# Solution key: focus-invariant intensity at an isolated straight edge

**Answer.** A straight edge separates an opaque absorber from a clear field on an EUV mask in the thin-mask limit. If the pupil is inversion-symmetric, the intensity at the geometric edge, relative to the clear field, is

$$\frac{I(0)}{I_c}=\frac14\ \text{(coherent, on-axis)},\qquad \frac{I(0)}{I_c}=\frac12\ \text{(fully incoherent)},$$

at any defocus.

## Premises and conventions

The coordinates $(x,y)$ lie in the image plane, with the magnification divided out. The edge is the line $x=0$. The reflected amplitude just after the mask, relative to the clear multilayer, is

$$t(x)=\begin{cases}1,&x>0\ \text{(clear)}\\0,&x<0\ \text{(absorber)}\end{cases}$$

The phase ramp due to the oblique chief ray at the reflective mask is divided out. "On-axis" means that the specular beam from the clear field passes through the pupil centre.

The scalar pupil function $P(f,\eta)$ depends on the spatial frequencies along $x$ and $y$. It is bounded and vanishes outside a bounded region. The amplitude point response is

$$h(x,y)=\iint P(f,\eta)\,e^{2\pi i(fx+\eta y)}\,df\,d\eta .$$

Inversion symmetry means $P(-f,-\eta)=P(f,\eta)$. With time factor $e^{-i\omega t}$, a displacement $z$ of the image plane multiplies the pupil by

$$\exp\!\left[-\frac{2\pi i z}{\lambda}\left(1-\sqrt{1-\lambda^2(f^2+\eta^2)}\right)\right],$$

apart from a constant phase. This factor is unchanged by $(f,\eta)\to(-f,-\eta)$. A pupil that is inversion-symmetric in focus therefore stays so at every $z$. Below, $P$ includes this factor, so each result holds for arbitrary $z$.

For coherent on-axis light the mask amplitude does not depend on $y$, so its spectrum lies on $\eta=0$. The image then depends on the slice

$$p(f)=P(f,0),\qquad p(-f)=p(f).$$

The slice is taken to be continuous at $f=0$, with $p(0)\neq0$.

For fully incoherent light the mask points radiate without mutual correlation, so intensities add:

$$I(x)=\iint |h(x-x',y-y')|^2\,|t(x')|^2\,dx'\,dy'.$$

Here $|t|^2=t$, because $t$ is 0 or 1.

## Derivation 1: parity in the pupil plane

### Coherent light

**Step 1: spectrum of a tapered edge.** Replace the edge by $t_\varepsilon(x)=e^{-\varepsilon x}$ for $x>0$ and zero for $x<0$, with $\varepsilon>0$. Its spectrum is

$$\int_0^\infty e^{-\varepsilon x-2\pi i f x}\,dx=\frac{1}{\varepsilon+2\pi i f}
=\frac{\varepsilon-2\pi i f}{\varepsilon^2+4\pi^2f^2}.$$

**Step 2: amplitude at the edge.** The pupil multiplies the spectrum, and at $x=0$ the Fourier exponential equals 1:

$$E_\varepsilon(0)=\int p(f)\,\frac{\varepsilon}{\varepsilon^2+4\pi^2f^2}\,df
-2\pi i\int p(f)\,\frac{f}{\varepsilon^2+4\pi^2f^2}\,df .$$

The second integrand is an even function times an odd one. Its integral is zero for every $\varepsilon$, whether $p$ is real or complex.

**Step 3: remove the taper.** In the first integral put $f=\varepsilon s/(2\pi)$:

$$E_\varepsilon(0)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\frac{p(\varepsilon s/2\pi)}{1+s^2}\,ds .$$

The integrand is bounded by a constant times $1/(1+s^2)$, which is integrable. Dominated convergence and the continuity of $p$ at zero give

$$E(0)=\lim_{\varepsilon\to0}E_\varepsilon(0)=\frac{p(0)}{2\pi}\int_{-\infty}^{\infty}\frac{ds}{1+s^2}=\frac{p(0)}{2}.$$

**Step 4: normalise.** The clear field $t=1$ contains the zero frequency alone, so $E_c=p(0)$. Hence

$$\frac{I(0)}{I_c}=\left|\frac{p(0)/2}{p(0)}\right|^2=\frac14 .$$

### Incoherent light

**Step 1: transfer function.** The Fourier transform of $|h|^2$ at the frequency $(g,0)$ is the pupil autocorrelation

$$H(g)=\iint P\!\left(f+\tfrac g2,\eta\right)P^*\!\left(f-\tfrac g2,\eta\right)df\,d\eta .$$

**Step 2: parity.** Replace $g$ by $-g$ and change the integration variables to $(-f,-\eta)$. Inversion symmetry then gives

$$H(-g)=\iint P\!\left(-f-\tfrac g2,-\eta\right)P^*\!\left(-f+\tfrac g2,-\eta\right)df\,d\eta=H(g).$$

The definition also gives $H(-g)=H^*(g)$, so $H$ is real as well as even.

**Step 3: edge value.** Intensity is linear in $|t|^2$. Give the intensity edge the same taper $e^{-\varepsilon x}$. The odd part of its spectrum again integrates to zero against the even function $H$. The autocorrelation of a square-integrable function is continuous, so the limit used above applies:

$$I(0)=\frac{H(0)}{2}.$$

The clear field gives $I_c=H(0)=\iint|P|^2\,df\,d\eta>0$. Therefore $I(0)/I_c=1/2$.

## Derivation 2: complementary edges in the image plane

This derivation uses no edge spectrum. It compares the edge with its complement, which is clear where the first is opaque.

### Coherent light

**Step 1: line response.** Integrating $h$ over $y$ gives the amplitude response to a line source,

$$\ell(x)=\int p(f)\,e^{2\pi i f x}\,df,\qquad \ell(-x)=\ell(x).$$

The parity follows from $f\to-f$.

**Step 2: two edges.** Let $E_R$ be the image amplitude when the right half-plane is clear, and $E_L$ that when the left half-plane is clear:

$$E_R(x)=\int_0^\infty \ell(x-x')\,dx',\qquad E_L(x)=\int_{-\infty}^0 \ell(x-x')\,dx'.$$

**Step 3: complement.** The two masks add up to a clear field. By linearity,

$$E_R(x)+E_L(x)=E_c .$$

**Step 4: mirror.** Put $x'\to-x'$ in $E_L$ and use the parity of $\ell$:

$$E_L(x)=\int_0^\infty\ell(x+x')\,dx'=\int_0^\infty\ell(-x-x')\,dx'=E_R(-x).$$

**Step 5: evaluate at the edge.** At $x=0$ the mirror relation gives $E_L(0)=E_R(0)$, and the complement relation gives $2E_R(0)=E_c$. Hence

$$E_R(0)=\frac{E_c}{2},\qquad \frac{I(0)}{I_c}=\frac14 .$$

### Incoherent light

Inversion symmetry of $P$ gives $h(-x,-y)=h(x,y)$. Define the intensity line response $L(x)=\int|h(x,y)|^2dy$. Then

$$L(-x)=\int|h(-x,y)|^2dy=\int|h(-x,-y)|^2dy=\int|h(x,y)|^2dy=L(x),$$

where the second equality changes $y$ to $-y$. The intensities of the complementary edges now add, and they are mirror images:

$$I_R(x)+I_L(x)=I_c,\qquad I_L(x)=I_R(-x).$$

At $x=0$ this gives $I_R(0)=I_c/2$. At other positions it gives $I_R(x)+I_R(-x)=I_c$.

The factor between the two answers comes from the quantity that is halved. Coherent light halves the amplitude, which is then squared. Incoherent light halves the intensity itself.

## Numerical check through focus

Take a given wavelength of 13.5 nm, a given numerical aperture of 0.33, and a circular pupil of unit transmission. For this check the defocus phase is kept to second order in the pupil radius. With $u=\lambda f/\mathrm{NA}$, define

$$p(u)=e^{-ibu^2},\qquad b=\frac{\pi z\,\mathrm{NA}^2}{\lambda},\qquad v=\frac{2\pi\,\mathrm{NA}\,x}{\lambda}.$$

From $E_R(x)=E_R(0)+\int_0^x\ell(s)\,ds$, the coherent edge image is

$$\frac{E(x)}{E_c}=\frac12+\frac1\pi\int_0^1 e^{-ibu^2}\,\frac{\sin(vu)}{u}\,du .$$

For incoherent light, measure $g$ in units of $\mathrm{NA}/\lambda$. The same integration applied to $L$ gives

$$\frac{I(x)}{I_c}=\frac12+\frac{1}{\pi^2}\int_0^2 H(g)\,\frac{\sin(vg)}{g}\,dg .$$

The overlap of two unit discs, displaced by $g$, supplies

$$H(g)=4\int_0^{1-g/2}\sqrt{1-\left(f+\tfrac g2\right)^2}\,\cos(2bgf)\,df,\qquad H(0)=\pi .$$

The substitution $f=(1-g/2)(1-\tau^2)$ turns this into

$$H(g)=8\left(1-\tfrac g2\right)^{3/2}\!\int_0^1\!\tau^2\sqrt{2-\left(1-\tfrac g2\right)\tau^2}\,\cos\!\left[2bg\left(1-\tfrac g2\right)(1-\tau^2)\right]d\tau .$$

The table gives $I/I_c$ at the edge and at a distance $d$ = 10 nm on either side.

| Defocus (nm) | Coherent, $x=-d$ | Coherent, $x=0$ | Coherent, $x=+d$ | Incoherent, $x=-d$ | Incoherent, $x=0$ | Incoherent, $x=+d$ |
|---|---|---|---|---|---|---|
| 0 | 0.00502 | 1/4 | 0.863 | 0.159 | 1/2 | 0.841 |
| 40 | 0.0260 | 1/4 | 0.813 | 0.178 | 1/2 | 0.822 |
| 80 | 0.0770 | 1/4 | 0.686 | 0.228 | 1/2 | 0.772 |

Down the table, the intensity on the absorber side rises and that on the clear side falls. The value at the edge stays fixed.

The position $x$ runs from the absorber side to the clear side in the plot of the coherent edge image, drawn in focus and at defocus values of 40 nm and 80 nm, with the wavelength fixed at 13.5 nm and the numerical aperture at 0.33. All three curves pass through 1/4 at the geometric edge, where their slope decreases with defocus.

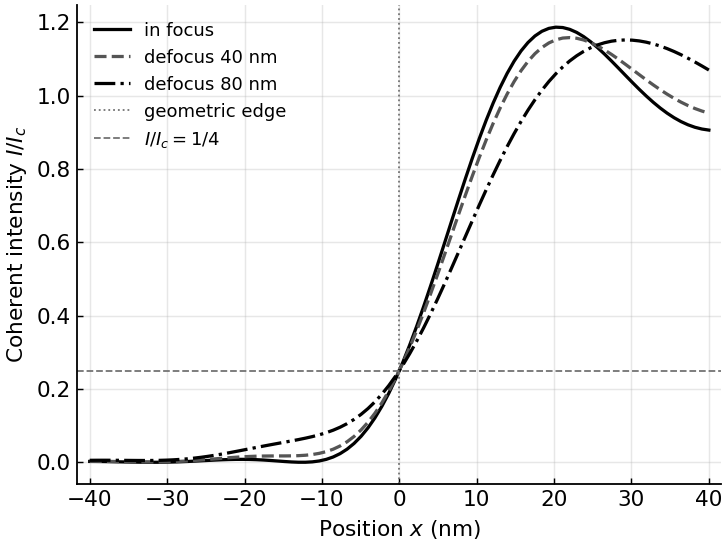

**Consequence for the process window.** Let a threshold resist model place the printed contour where the local dose equals $D_{\rm th}$. If $D$ is the clear-field dose, a contour at $x=0$ requires $D\,I(0)/I_c=D_{\rm th}$. Thus

$$D=4D_{\rm th}\ \text{(coherent)},\qquad D=2D_{\rm th}\ \text{(incoherent)}.$$

At this dose a contour passes through the geometric edge at every defocus.

## What each route assumes

**Both routes** assume a thin mask with a perfectly opaque absorber, one straight edge between two half-planes, scalar imaging that is the same at every field position, and an inversion-symmetric pupil. The coherent result also needs on-axis light and $p(0)\neq0$. A tilted beam of frequency $f_s$ would replace $p(f)$ by $P(f+f_s,0)$, whose parity in $f$ does not follow from inversion symmetry.

**Derivation 1** assumes that the edge image is the limit of the tapered images. The coherent limit uses a bounded slice $p$ that is continuous at zero frequency. The incoherent limit uses the continuity of $H$, which follows from the square-integrability of $P$.

**Derivation 2** assumes that the half-plane integrals of the line responses converge. For coherent light it suffices that $p$ has bounded variation and is continuous at zero. The Dirichlet–Jordan theorem then gives $\int_{-X}^{X}\ell\,dx\to p(0)$ as $X\to\infty$, and parity assigns half of this limit to each side. For incoherent light, Parseval's theorem gives $\int L\,dx=\iint|P|^2\,df\,d\eta$, which is finite. Where the coherent half-plane integral converges, Abel's theorem makes it equal to the tapered limit of Derivation 1.

**Where inversion symmetry enters.** Add to the slice an odd coma phase $\kappa u^3$, with an assumed coefficient $\kappa$ = 0.3 rad. The pupil slice $e^{i(\kappa u^3-bu^2)}$ now has the odd part $i\,e^{-ibu^2}\sin(\kappa u^3)$. The second integral in Step 2 of Derivation 1 no longer vanishes, and its limit gives

$$\frac{E(0)}{E_c}=\frac12+\frac1\pi\int_0^1 e^{-ibu^2}\,\frac{\sin(\kappa u^3)}{u}\,du .$$

In this model the coherent edge intensity is 0.283 in focus and 0.260 at a defocus of 80 nm. It differs from 1/4 and depends on focus, so the parity premise cannot be dropped from the result.